## Triple defects in CoAl: response to heating and composition

**Question.** A wiring line of CsCl-type Co$_{1/2+d}$Al$_{1/2-d}$ is modelled with dilute, noninteracting defects in equilibrium. A fraction $y_V$ of Co sites is vacant, and a fraction $y_a$ of Al sites holds Co. The triple defect (two vacancies V$_{\rm Co}$ and one antisite Co$_{\rm Al}$) has an assumed energy $E_t$ = 2.4 eV and an assumed zero nonconfigurational entropy. Start from $d=0$ and 1000 K. Predict the response to each change below. Al on Co sites is excluded until (e).

### Common basis

Mass action gives
$$y_V^2y_a=K=e^{-E_t/kT}.$$
A cell holds $1-y_V+y_a$ Co and $1-y_a$ Al atoms, so to first order in the defect fractions
$$2y_a-y_V=4d.$$
Define $\varepsilon=-\partial\ln y/\partial(1/kT)$ at fixed $d$. Differentiating both equations gives $2\varepsilon_V+\varepsilon_a=E_t$ and $2y_a\varepsilon_a=y_V\varepsilon_V$, hence
$$\varepsilon_V=\frac{2y_a}{4y_a+y_V}E_t,\qquad \varepsilon_a=\frac{y_V}{4y_a+y_V}E_t.$$

### (a) Heat to 1050 K at $d=0$

*Reasoning.* Both fractions rise. Since $y_V=2y_a$, three defects share $E_t$ equally, and $\varepsilon_V=\varepsilon_a=E_t/3$.

*Calculation.* $y_V=2(K/4)^{1/3}$ starts at 1.17 × 10⁻⁴. Both fractions grow by the factor $e^{E_tb/3}$ = 1.56, where $b=(1/T_0-1/T_1)/k$ and $T_0$, $T_1$ are the two temperatures.

### (b) Raise $d$ to 0.005 at 1000 K

*Reasoning.* Excess Co requires antisites, and mass action then suppresses vacancies.

*Calculation.* For $y_V\ll d$, $y_a=2d$ and $y_V=\sqrt{K/(2d)}$ = 8.96 × 10⁻⁶, which is 0.0765 times the starting value. Doubling $d$ again multiplies $y_V$ by 0.707.

### (c) Heat to 1050 K at $d$ = 0.005

*Reasoning.* Composition fixes $y_a$, so two vacancies share $E_t$. The vacancy response is steeper than in (a), with $\varepsilon_V=E_t/2$.

*Calculation.* $y_V$ grows by $e^{E_tb/2}$ = 1.94.

### (d) Lower $d$ to −0.005 at 1000 K, then heat

*Reasoning.* Excess Al now requires vacancies, which suppress Co antisites. With $y_V$ fixed, the antisite carries the whole energy: $\varepsilon_a=E_t$.

*Calculation.* For $y_a\ll|d|$, $y_V=4|d|$ = 0.0200 and $y_a=K/(4d)^2$ = 2.01 × 10⁻⁹. Heating to 1050 K multiplies $y_a$ by $e^{E_tb}$ = 3.77.

Step (d), heating with excess Al, corresponds to the left-hand plateau in the plot of $\varepsilon_V$ and $\varepsilon_a$ against $d$, drawn for 1000 K and $E_t$ = 2.4 eV. There $\varepsilon_a$ approaches $E_t$ while $\varepsilon_V$ tends to zero. The curves cross at $E_t/3$ for $d=0$, as in (a), and with excess Co $\varepsilon_V$ levels off at the $E_t/2$ of (c).

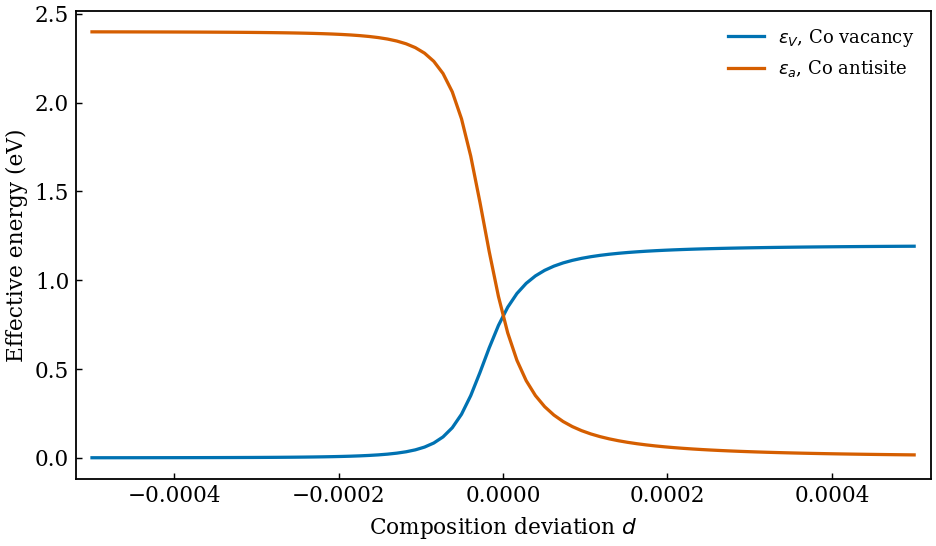

### (e) Admit Al on Co sites at $d$ = −0.005 and 1000 K

The interbranch reaction V$_{\rm Co}$ + V$_{\rm Co}$ → Al$_{\rm Co}$ removes one cell and conserves atoms. Let its assumed energy be $E_i$ = 0.7 eV, again with assumed zero nonconfigurational entropy.

*Reasoning.* Al antisites replace some vacancies, so $y_V$ falls. If $y_b$ is the fraction of Co sites holding Al,
$$y_b=e^{-E_i/kT}\,y_V^2,\qquad 2y_a-y_V-2y_b=4d.$$
While $y_a,y_b\ll|d|$, $y_V$ stays near $4|d|$. Al antisites then have effective energy $E_i$, and Co antisites keep $E_t$.

*Calculation.* $y_b$ = 1.19 × 10⁻⁷, and $y_V$ falls by $2y_b$ = 2.37 × 10⁻⁷. The ratio
$$\frac{y_b}{y_a}=(4|d|)^4e^{(E_t-E_i)/kT}$$
is 59.1, so Al antisites outnumber Co antisites. This requires $E_t-E_i>4kT\ln(1/4|d|)$; $E_i<E_t$ alone does not suffice when $4|d|<1$. Heating to 1050 K multiplies $y_b$ by $e^{E_ib}$ = 1.47.